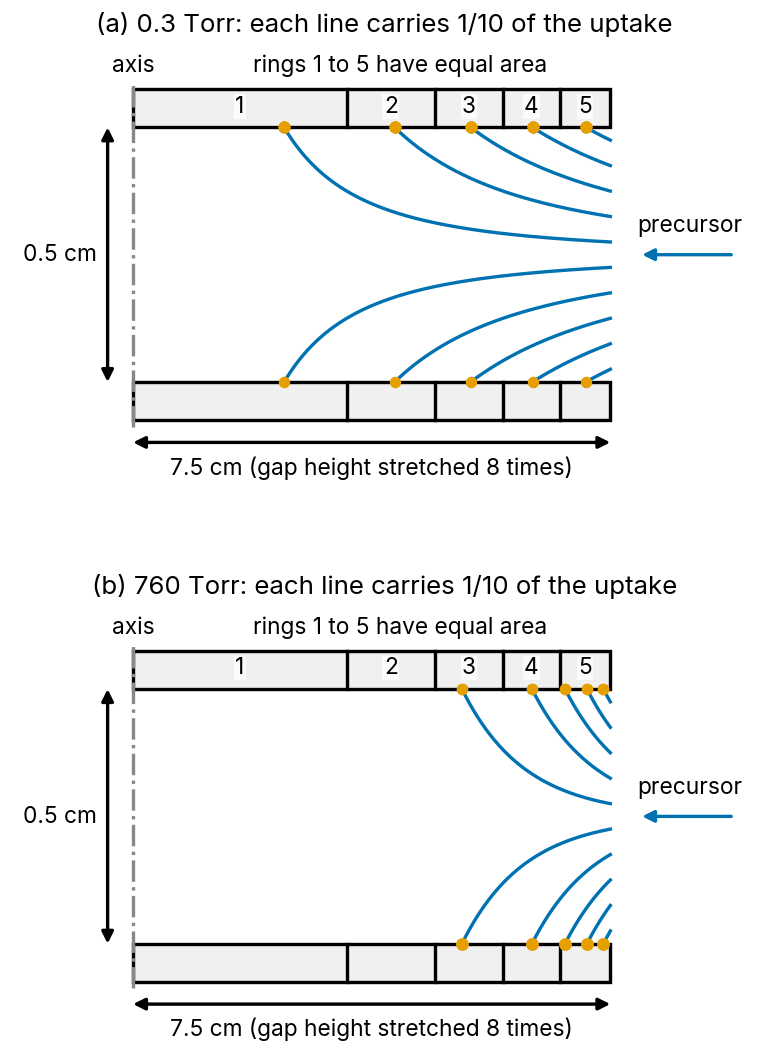

# What can five lines prove?

Two facing wafers consume silane that diffuses in from the rim. The model assumes still gas and first-order wall uptake; only the pressure differs between panels, so (b) isolates diffusion and doesn't predict a real atmospheric reactor. Each line runs through the middle of the tenth of the uptake it carries.

1. Using the orange landing points on the upper wafer, find strict bounds on ring 5's mean growth relative to the wafer mean, at each pressure.
2. How many lines per wafer guarantee a bracket on ring 5's share no wider than 5 percentage points?

## Solution

**1.** Counted inwards from the rim, the landings mark 10, 30, 50, 70 and 90% of one wafer's uptake. If $n$ of them lie in ring 5, its share is between $(2n-1)\times10\%$ and $(2n+1)\times10\%$. The ring has 20% of the area, so dividing by 0.2 gives

- (a) $n=1$: 0.5 to 1.5 times the mean;
- (b) $n=3$: 2.5 to 3.5 times the mean.

One landing per ring therefore permits uniform growth without proving it.

**2.** With $N$ lines, neighbouring landings are $1/N$ of the uptake apart. Requiring $1/N\le0.05$ gives $N=20$. Pressure moves the deposit; $N$ only sharpens the reading.